# Electron injection from a cobalt line into a carbon-rich low-permittivity film

## Question

A model of a cobalt line next to a carbon-rich dielectric injects electrons over a barrier. The potential drop across the film is $V=$ 2 V, the film thickness is $L=$ 20 nm and the temperature is $T=$ 400 K. The other parameters are assumed, so every number below belongs to the model and not to a measured film.

| Assumed parameter | Value |
|---|---|
| Barrier $\phi$ without image force | 1.2 eV |
| High-frequency relative permittivity $\varepsilon_r$ | 2.2 |
| Electron mobility $\mu$ in the film | 0.01 cm²/(V s) |
| Effective mass $m$ in units of the free-electron mass | 1 |

Derive the current density $J$. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the reference state, and all parameters not named stay fixed.

1. The mobility falls to one tenth.
2. The mobility rises by a factor of 1000.
3. The interface transmits half of the electrons that reach it, from either side and at every energy.
4. The film thickness is halved at fixed $V$.
5. The permittivity $\varepsilon_r$ rises to an assumed 2.6.
6. The temperature rises to 420 K, first with constant mobility and then with a thermally activated one.
7. The image potential acts throughout the film instead of merely lowering the barrier at a plane.

## Solution: the current density (6 marks)

**Conventions.** The elementary charge $q$ is positive, $F=V/L$ is the magnitude of the field, and its force drives electrons away from the metal. Energies are measured from the Fermi level of the metal, and $J$ is a magnitude.

**Premises.** The electrons in the film are nondegenerate, with one isotropic parabolic band. In parts 1 to 6 the image force enters through the barrier height alone: emission takes place at a plane, and beyond it the field $F$ and the electron density $n$ are uniform. The mobility does not depend on the field.

With the image force of the injecting electrode, the electron energy at distance $x$ from the metal is

$$E(x)=\phi-\frac{q^2}{16\pi\varepsilon_r\varepsilon_0x}-qFx .$$

Setting $dE/dx=0$ gives the position and height of the maximum:

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon_r\varepsilon_0F}},\qquad \phi_F=\phi-\beta_S\sqrt F,\qquad \beta_S=\sqrt{\frac{q^3}{4\pi\varepsilon_r\varepsilon_0}} .$$

In equilibrium with the metal, the density at the emission plane would be

$$n_0=N_c\,e^{-\phi_F/kT},\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

A Maxwell distribution of density $n_0$ sends the flux $n_0v_R$ through a plane in one direction, with $v_R=\sqrt{kT/(2\pi m)}$. This is the emitted flux. Electrons already in the film return with the flux $nv_R$. The net emission must equal the drift current:

$$J=qv_R(n_0-n)=q\mu Fn .$$

Eliminating $n$ gives

$$J=\frac{qN_cv_R\,e^{-(\phi-\beta_S\sqrt F)/kT}}{1+r},\qquad r=\frac{v_R}{\mu F}.$$

The same result can be written as two terms in series:

$$\frac1J=\frac1{qn_0}\left(\frac1{v_R}+\frac1{\mu F}\right).$$

The drift term has the share $w=r/(1+r)$ of the sum. For $\mu F\ll v_R$ the prefactor becomes $qN_c\mu F$, and for $\mu F\gg v_R$ it becomes $qN_cv_R$.

**Reference state.**

| Quantity | Value |
|---|---|
| Field $F$ | 1 MV/cm |
| Barrier lowering $\beta_S\sqrt F$ | 0.256 eV |
| Emission velocity $v_R$ | 3.11 × 10⁶ cm/s |
| Drift velocity $\mu F$ | 10000 cm/s |
| Ratio $r$ | 311 |
| Drift share $w$ | 0.9968 |
| Current density $J$ | 7.84 × 10⁻⁸ A/cm² |

The current is therefore limited by mobility. Most emitted electrons return to the metal, because the density in the film has risen close to $n_0$.

The uniform field can be checked. Since $n<n_0$ and the static relative permittivity is taken to be at least 1, Gauss's law limits the field change across the film to $qn_0L/\varepsilon_0=$ 1.78 × 10⁻⁴ V/cm. This is less than one millionth of $F$.

For small changes, differentiation of $\ln J$ gives three local exponents, with $b=\beta_S\sqrt F/kT$:

$$\frac{\partial\ln J}{\partial\ln F}=w+\frac b2,\qquad
\frac{\partial\ln J}{\partial\ln\varepsilon_r}=-\frac b2,\qquad
\frac{\partial\ln J}{\partial\ln T}=2-\frac w2+\frac{\phi_F}{kT}.$$

The last one holds at constant mobility. In the reference state $b=$ 7.42. Below, $J'$ denotes the current density after a change.

## Part 1: mobility reduced to one tenth (2 marks)

**Reasoning.** The barrier and $n_0$ stay the same. The drift term in the series sum grows tenfold, and it already dominates. The current must fall to nearly one tenth, but stay slightly above it, because the emission term does not grow.

**Calculation.** The ratio $r$ becomes $10r$:

$$\frac{J'}J=\frac{1+r}{1+10r}.$$

The value is 0.1003.

## Part 2: mobility raised by a large factor (3 marks)

**Reasoning.** The current rises, but not in proportion to the mobility. Once the drift velocity exceeds $v_R$, emission sets the limit. Removing the drift term altogether would raise the current by the factor $1+r=$ 312. This ceiling lies below the factor of 1000 by which the mobility rises.

**Calculation.** With $s$ for the mobility factor,

$$\frac{J'}J=\frac{1+r}{1+r/s}.$$

For $s=$ 1000 the new ratio is $r/s=$ 0.311, and the current rises by a factor of 238. The contact has passed from the mobility limit to the side where $\mu F>v_R$.

The current density first rises in proportion to the mobility and then levels off towards the emission limit $qn_0v_R$. The plot shows $J$ against $\mu$ together with its two limits, at fixed $V=$ 2 V, $L=$ 20 nm and $T=$ 400 K, with the other parameters as in the reference state. The limits cross at $\mu=v_R/F=$ 3.11 cm²/(V s), where the full result is half of either.

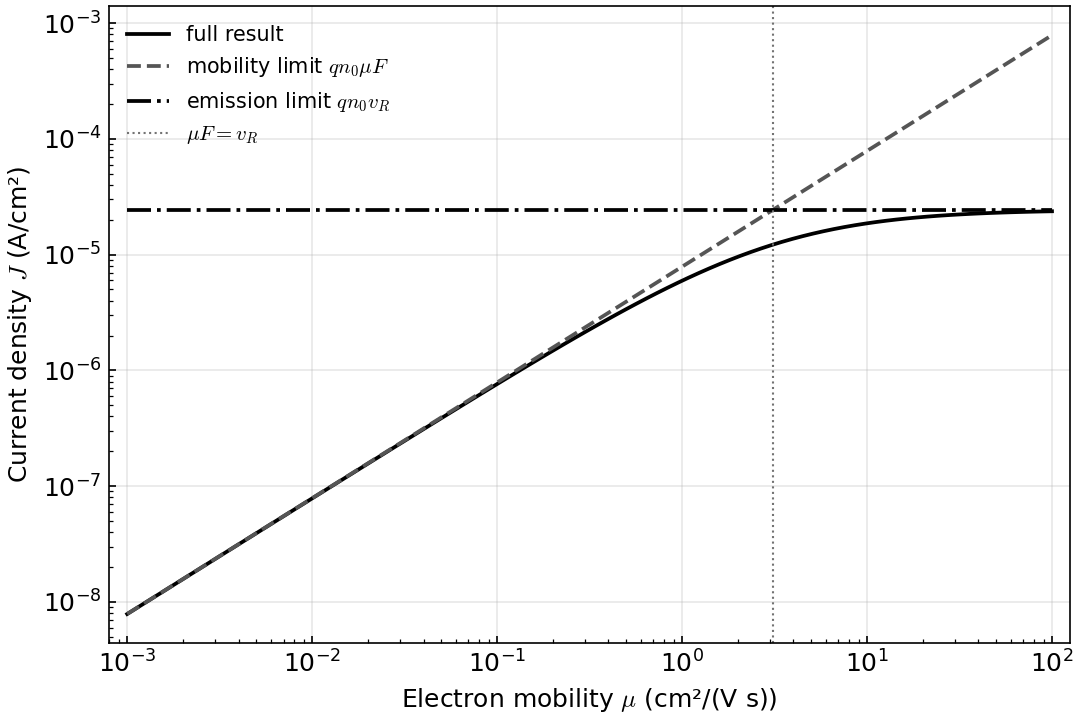

## Part 3: half transmission at the interface (3 marks)

**Reasoning.** Half transmission reduces emission and return by the same factor, so equilibrium with the metal still gives the density $n_0$. The change replaces $v_R$ by $v_R/2$ and leaves $N_c$ alone. It doubles the emission term, which has a share of $1-w$ in the series sum. The current falls by less than one percent, whereas a purely emission-limited current would fall by half.

**Calculation.**

$$\frac{J'}J=\frac{\frac12(1+r)}{1+\frac12r}=\frac{1+r}{2+r},\qquad 1-\frac{J'}J=\frac1{2+r}.$$

The fall is 0.320 percent.

## Part 4: film thickness halved at fixed voltage (4 marks)

**Reasoning.** The field doubles. Two effects raise the current: electrons drift away faster, and the barrier is lowered further. The local exponent is $w+b/2$, and its derivative with respect to $\ln F$ is

$$-\frac r{(1+r)^2}+\frac b4 .$$

The first term is never below $-1/4$, and $b$ exceeds 1 here and grows with the field. The exponent therefore rises throughout the change. Its initial value gives a lower bound of 26.1 for the current ratio, and its final value gives an upper bound of 75.7.

**Calculation.** With $F'=2F$,

$$\frac{J'}J=\frac{1+r}{1+r/2}\;e^{b(\sqrt2-1)} .$$

The prefactor contributes 1.99 and the exponential contributes 21.6. The current rises by a factor of 43.1, which lies between the bounds. In the emission limit the exponential alone would remain, so low mobility makes the relative response to the field stronger.

## Part 5: higher permittivity (3 marks)

**Reasoning.** A higher permittivity weakens the image force. The barrier is lowered less, so the current falls. The drift velocity does not change, because $V$, $L$ and $\mu$ are fixed. The local exponent $-b/2$ shrinks in magnitude as $\varepsilon_r$ grows. Its initial value therefore exaggerates the fall and gives a lower bound of 0.538 for $J'/J$.

**Calculation.** The factor $1+r$ cancels:

$$\frac{J'}J=\exp\left[b\left(\sqrt{\frac{\varepsilon_r}{\varepsilon_r'}}-1\right)\right].$$

The value is 0.552. This ratio is the same in the emission limit and in the mobility limit.

## Part 6: higher temperature (5 marks)

**Reasoning at constant mobility.** The current rises, because more electrons reach the top of the barrier. The local exponent starts at 28.9, of which $\phi_F/kT$ supplies 27.4. It falls during heating, since $\phi_F/kT$ decreases and $w$ increases. The initial exponent gives an upper bound of 4.09 for the current ratio.

**Calculation at constant mobility.** Since $N_cv_R\propto T^2$ and $r\propto\sqrt T$,

$$\frac{J'}J=\left(\frac{T'}T\right)^2\frac{1+r}{1+r\sqrt{T'/T}}\;
\exp\left[\frac{\phi_F}{k}\left(\frac1T-\frac1{T'}\right)\right].$$

The current rises by a factor of 3.97.

**Reasoning with activated mobility.** Let $\mu\propto e^{-E_a/kT}$ with an assumed $E_a=$ 0.2 eV and the same mobility as before at the initial temperature. Heating now multiplies the mobility by

$$s_a=\exp\left[\frac{E_a}{k}\left(\frac1T-\frac1{T'}\right)\right],$$

which equals 1.32. Since drift limits the current, nearly this whole factor must appear as an additional rise.

**Calculation with activated mobility.** In the previous formula, $r\sqrt{T'/T}$ is replaced by $r\sqrt{T'/T}/s_a$. The current now rises by a factor of 5.22. In the mobility limit, the exponential part of the current contains $\phi_F+E_a$. Reading the energy in this exponential as $\phi_F$ alone would overestimate $\phi_F$ by $E_a$.

## Part 7: image potential throughout the film (6 marks)

**Reasoning.** Electrons must now diffuse from the metal up to the maximum of $E(x)$. Beyond it the net force on an electron is weaker than $qF$, because the image force pulls it back. Both effects slow the passage over the barrier, so the current falls.

The size follows from the distance over which the energy drops by $kT$. A uniform force gives $kT/(qF)$. Close to the maximum, $E_m-E\approx qF(x-x_m)^2/x_m$ with $E_m=E(x_m)$, which gives $\sqrt{x_mkT/(qF)}$ on each side of the maximum. Electrons cross both sides, so the distance is longer by the factor $2\sqrt{qFx_m/kT}=\sqrt{2b}=$ 3.85. This is the estimated factor by which the drift-limited current falls.

**Calculation.** Drift and diffusion are taken to govern the motion from a plane at an assumed distance $x_i=$ 0.2 nm from the metal to the far side of the film. At $x_i$ the energy $E$ is more than $5kT$ above the Fermi level, and the electrons there are taken to be in equilibrium with the metal, so that $n\,e^{E/kT}=N_c$. With the Einstein relation $D=\mu kT/q$, the electron flux away from the metal is

$$\frac{J'}q=-D\,e^{-E/kT}\frac{d}{dx}\left(n\,e^{E/kT}\right).$$

Divide by $D\,e^{-E/kT}$ and integrate from $x_i$ to the far side, where the term $n\,e^{E/kT}$ is set to zero. Replacing the limits of the integral by 0 and $\infty$ changes it by less than one millionth. Since $E_m=\phi_F$, $N_c=n_0e^{E_m/kT}$ and

$$\frac{J'}q=n_0v_d,\qquad v_d=\frac{D}{\int_0^{\infty}e^{-(E_m-E)/kT}\,dx}.$$

Let $u=x/x_m$. Then $E_m-E=qFx_m(u+1/u-2)$ and $qFx_m/kT=b/2$, so that

$$v_d=\frac{\mu F}g,\qquad g=\frac b2\int_0^\infty e^{-\frac b2\left(u+\frac1u-2\right)}du .$$

The substitution $u=e^\theta$ gives

$$g=\frac b2\,e^b\int_{-\infty}^\infty e^{-b\cosh\theta}(\cosh\theta+\sinh\theta)\,d\theta
=b\,e^bK_1(b),$$

where $K_1$ is the modified Bessel function of the second kind. Dividing $J'=qn_0\mu F/g$ by the reference $J=qn_0v_R/(1+r)$ gives

$$\frac{J'}J=\frac{1+r}{gr}.$$

Here $g=$ 3.58, and the current falls to 0.280 of its reference value.

The correction also alters the response in part 4. Doubling the field multiplies $b$ by $\sqrt2$ and raises $g$ to 4.20. With the image potential kept in both states, halving the film thickness raises the current by a factor of 36.9 instead of 43.1.

## Summary of responses

| Change | Direction | $J'/J$ |
|---|---|---|
| Mobility to one tenth | down | 0.100 |
| Mobility times 1000 | up | 238 |
| Half transmission | down | 0.997 |
| Half thickness at fixed voltage | up | 43.1 |
| Higher permittivity | down | 0.552 |
| Higher temperature, constant mobility | up | 3.97 |
| Higher temperature, activated mobility | up | 5.22 |
| Image potential throughout the film | down | 0.280 |